\section*{Problem}

The drain current $I_d$ of an n-channel fully depleted silicon-on-insulator (FDSOI) MOSFET is measured against gate voltage $V_g$ at a fixed small drain voltage $V_d>0$. Both voltages are referred to the external source terminal. The mobility falls with gate drive through a linear and a quadratic term.

(a) Derive $I_d(V_g)$ with source and drain resistance included. (b) Show that $Y=I_d/\sqrt{g_m}$, with $g_m=\partial I_d/\partial V_g$ at fixed $V_d$, does not contain the series resistance. (c) Extract all parameters when the quadratic term bends the $Y$ plot. (d) Find the series resistance from several channel lengths. (e) Apply the method to a model device with a channel length of 28 nm.

\section*{Premises}

\begin{enumerate}
\item The inversion charge per area at channel potential $V$, measured from the internal source, is $C_{ox}(V'_{gs}-V_{T0}-V)$. The back-gate bias is fixed, and $V_{T0}$ is a constant that does not depend on the internal source potential.
\item The current is drift current, and no current flows through the gate.
\item The mobility is uniform along the channel and depends on the mid-channel drive $u=V'_{gs}-V_{T0}-V'_{ds}/2$:
\begin{equation}
\mu=\frac{\mu_0}{1+\theta_{10}u+\theta_2u^2}.
\end{equation}
\item The source and drain resistances are equal, each $R_{sd}/2$, and independent of bias.
\item The transistors compared in part (d) share $\theta_{10}$ and $R_{sd}$, and differ in channel length $L$.
\end{enumerate}
Primes mark voltages between internal nodes. The width is $W$, and $\beta=W\mu_0C_{ox}/L$.

\section*{(a) Current with series resistance}

Current continuity makes $I_d$ the same at every point of the channel. Integrating the drift current from source to drain gives
\begin{equation}
I_dL=W\mu C_{ox}\int_0^{V'_{ds}}(V'_{gs}-V_{T0}-V)\,dV
=W\mu C_{ox}\,u\,V'_{ds}.
\end{equation}
With the mobility law inserted,
\begin{equation}
I_d=\frac{\beta\,u\,V'_{ds}}{1+\theta_{10}u+\theta_2u^2}.
\label{eq:intrinsic}
\end{equation}

The same current flows through both resistances, so
\begin{equation}
V'_{gs}=V_g-\tfrac12R_{sd}I_d,\qquad
V'_{ds}=V_d-R_{sd}I_d .
\label{eq:drops}
\end{equation}
The mid-channel drive then becomes
\begin{equation}
u=V_g-\tfrac12R_{sd}I_d-V_{T0}-\tfrac12V_d+\tfrac12R_{sd}I_d
=V_g-V_{T0}-\tfrac12V_d .
\end{equation}
The two resistive terms cancel. Define
\begin{equation}
V_t=V_{T0}+\tfrac12V_d,\qquad x=V_g-V_t ,
\end{equation}
so that $u=x$ holds for any current.

The charge at the drain end is positive if $x>V'_{ds}/2$. Since $V'_{ds}\le V_d$, the condition $x>V_d/2$ is sufficient, and it is assumed from here on.

Insert $u=x$ and $V'_{ds}=V_d-R_{sd}I_d$ into \eqref{eq:intrinsic} and clear the denominator:
\begin{equation}
I_d(1+\theta_{10}x+\theta_2x^2)=\beta xV_d-\beta xR_{sd}I_d .
\end{equation}
Collecting the terms in $I_d$ gives
\begin{equation}
\boxed{I_d=\frac{\beta V_dx}{1+\theta_1x+\theta_2x^2},\qquad
\theta_1=\theta_{10}+\beta R_{sd}.}
\label{eq:current}
\end{equation}
The series resistance enters through $\theta_1$ alone.

\section*{(b) The Y function}

Write $D=1+\theta_1x+\theta_2x^2$. Since $V_t$ is constant at fixed $V_d$, $dx/dV_g=1$. The quotient rule gives
\begin{equation}
g_m=\beta V_d\,\frac{D-x(\theta_1+2\theta_2x)}{D^2}
=\beta V_d\,\frac{1-\theta_2x^2}{D^2}.
\end{equation}
The linear terms in the numerator cancel. For $\theta_2x^2<1$ the transconductance is positive, and its root can be taken:
\begin{equation}
Y=\frac{I_d}{\sqrt{g_m}}
=\frac{\beta V_dx}{D}\,\frac{D}{\sqrt{\beta V_d(1-\theta_2x^2)}} .
\end{equation}
The factor $D$ cancels, which leaves
\begin{equation}
\boxed{Y=\sqrt{\beta V_d}\;\frac{x}{\sqrt{1-\theta_2x^2}} .}
\label{eq:Y}
\end{equation}
This expression does not contain $\theta_1$. At fixed $\beta$, $V_t$, $\theta_2$ and $V_d$ it therefore does not contain $R_{sd}$.

The reciprocal current shows the reason. From \eqref{eq:current},
\begin{equation}
\frac1{I_d}=\frac1{\beta V_d}\left(\frac1x+\theta_1+\theta_2x\right).
\label{eq:recip}
\end{equation}
Here $\theta_1$ is an additive constant, which one differentiation removes:
\begin{equation}
\frac1{Y^2}=\frac{g_m}{I_d^2}=-\frac{d}{dV_g}\frac1{I_d}
=\frac1{\beta V_d}\left(\frac1{x^2}-\theta_2\right).
\label{eq:invY}
\end{equation}

\section*{(c) Extraction with a quadratic term}

For $\theta_2=0$, \eqref{eq:Y} is a straight line in $V_g$ with slope $\sqrt{\beta V_d}$ and intercept $V_t$ on the voltage axis. For $\theta_2>0$ its slope is
\begin{equation}
\frac{dY}{dV_g}=\sqrt{\beta V_d}\left[
\frac1{(1-\theta_2x^2)^{1/2}}+\frac{\theta_2x^2}{(1-\theta_2x^2)^{3/2}}\right]
=\frac{\sqrt{\beta V_d}}{(1-\theta_2x^2)^{3/2}} .
\end{equation}
A tangent at $x$, read as if $\theta_2$ were zero, yields an apparent gain factor $\beta_{tan}$ and an apparent threshold $V_{tan}$:
\begin{equation}
\frac{\beta_{tan}}{\beta}=\frac1{(1-\theta_2x^2)^3},\qquad
V_{tan}-V_t=x-\frac{Y}{dY/dV_g}=\theta_2x^3 .
\label{eq:tangent}
\end{equation}
Both are too high.

A second differentiation of \eqref{eq:recip} also removes $\theta_2$:
\begin{equation}
\frac{d^2}{dV_g^2}\frac1{I_d}=\frac{2}{\beta V_dx^3}.
\end{equation}
With $g'_m=dg_m/dV_g$, the left side written in measured quantities is
\begin{equation}
\frac{d}{dV_g}\left(-\frac{g_m}{I_d^2}\right)
=\frac{2g_m^2-I_dg'_m}{I_d^3}.
\end{equation}
Define $Q$ as twice the reciprocal of this second derivative:
\begin{equation}
Q=\frac{2I_d^3}{2g_m^2-I_dg'_m}=\beta V_dx^3,
\qquad
Q^{1/3}=(\beta V_d)^{1/3}(V_g-V_t).
\label{eq:Q}
\end{equation}
Thus $Q^{1/3}$ is a straight line in $V_g$ whatever the value of $\theta_2$.

Two gate voltages $V_a<V_b$ determine the line. Let $\rho=(Q_b/Q_a)^{1/3}=x_b/x_a$. Because $x_b-x_a=V_b-V_a$,
\begin{equation}
x_a=\frac{V_b-V_a}{\rho-1},\qquad V_t=V_a-x_a,\qquad
\beta=\frac{Q_a}{V_dx_a^3}.
\label{eq:line}
\end{equation}
Equation \eqref{eq:invY} then gives $\theta_2$, and \eqref{eq:recip} gives $\theta_1$:
\begin{equation}
\theta_2=\frac1{x^2}-\frac{\beta V_d}{Y^2},\qquad
\theta_1=\frac{\beta V_d}{I_d}-\frac1x-\theta_2x .
\label{eq:thetas}
\end{equation}

\section*{(d) Series resistance from several lengths}

For transistor $j$, \eqref{eq:current} reads
\begin{equation}
\theta_{1,j}=\theta_{10}+R_{sd}\,\beta_j .
\end{equation}
By premise 5, $\theta_{10}$ and $R_{sd}$ do not depend on $j$. The points $(\beta_j,\theta_{1,j})$ therefore lie on one straight line with slope $R_{sd}$ and intercept $\theta_{10}$. With bars for averages over the transistors, the least-squares slope is
\begin{equation}
\frac{\sum_j(\beta_j-\bar\beta)(\theta_{1,j}-\bar\theta_1)}
{\sum_j(\beta_j-\bar\beta)^2}
=R_{sd},
\label{eq:slope}
\end{equation}
because $\theta_{1,j}-\bar\theta_1=R_{sd}(\beta_j-\bar\beta)$. At least two different values of $\beta_j$ are needed. The intercept is $\theta_{10}=\bar\theta_1-R_{sd}\bar\beta$.

\section*{(e) Numerical illustration}

Consider three model FDSOI nMOSFETs of width 1000 nm and channel lengths 28, 56 and 112 nm, at $V_d=$ 0.05 V. The assumed parameters are $\mu_0C_{ox}=$ 0.45 mA/V$^2$, $V_{T0}=$ 0.35 V, $\theta_{10}=$ 0.2 V$^{-1}$, $\theta_2=$ 0.8 V$^{-2}$ and $R_{sd}=$ 250 $\Omega$. Equation \eqref{eq:current} and its derivatives supply noise-free readings at two gate voltages. For the shortest device they are:

\begin{center}
\begin{tabular}{lccc}
$V_g$ (V) & $I_d$ (mA) & $g_m$ (mA/V) & $g'_m$ (mA/V$^2$)\\
\hline
0.65 & 0.099523 & 0.15313 & −0.71416\\
0.95 & 0.12523 & 0.043412 & −0.17520
\end{tabular}
\end{center}

The extraction now uses these readings and $V_d$, with unrounded intermediate values.

\textbf{Step 1.} Equation \eqref{eq:Q} gives $Q_a=$ 0.01671 mA\,V$^2$ and $Q_b=$ 0.1528 mA\,V$^2$, hence $\rho=$ 2.091.

\textbf{Step 2.} Equation \eqref{eq:line} gives $x_a=$ 0.275 V, $V_t=$ 0.375 V and $\beta=$ 16.1 mA/V$^2$. Subtracting $V_d/2$ from $V_t$ returns $V_{T0}=$ 0.350 V.

\textbf{Step 3.} At the upper gate voltage, $x_b=$ 0.575 V and $Y^2=$ 0.3612 mA\,V. Equation \eqref{eq:thetas} gives $\theta_2=$ 0.800 V$^{-2}$ and $\theta_1=$ 4.22 V$^{-1}$.

\textbf{Step 4.} The same steps for all three lengths give:

\begin{center}
\begin{tabular}{ccc}
$L$ (nm) & $\beta$ (mA/V$^2$) & $\theta_1$ (V$^{-1}$)\\
\hline
28 & 16.07 & 4.218\\
56 & 8.036 & 2.209\\
112 & 4.018 & 1.204
\end{tabular}
\end{center}

\textbf{Step 5.} The slope \eqref{eq:slope} is 0.250 V/mA, so
\begin{equation}
R_{sd}=\text{250 }\Omega ,
\end{equation}
and the intercept is $\theta_{10}=$ 0.200 V$^{-1}$. Both agree with the assumed parameters.

The quadratic term is strong in this model: at the upper gate voltage $\theta_2x_b^2=$ 0.265. By \eqref{eq:tangent}, a tangent to the $Y$ plot there would overestimate $\beta$ by a factor of 2.51 and place the threshold 0.152 V too high. The line in $Q^{1/3}$ removes both errors.

Compared with the straight line of $Q^{1/3}$, the $Y$ plot bends upward, and its tangent at $V_b$ is steeper and reaches zero at 0.527 V instead of $V_t=$ 0.375 V. The figure shows $Y/\sqrt{\beta V_d}$, this tangent and $(Q/\beta V_d)^{1/3}$ against gate voltage, with $V_d=$ 0.05 V, $V_{T0}=$ 0.35 V and $\theta_2=$ 0.8 V$^{-2}$ held fixed.

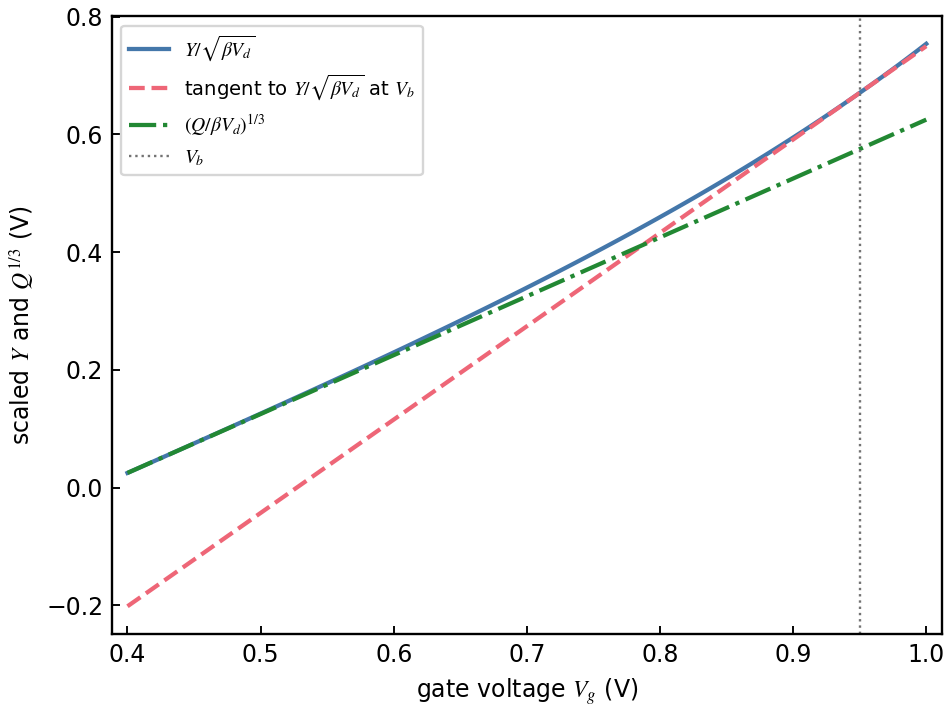

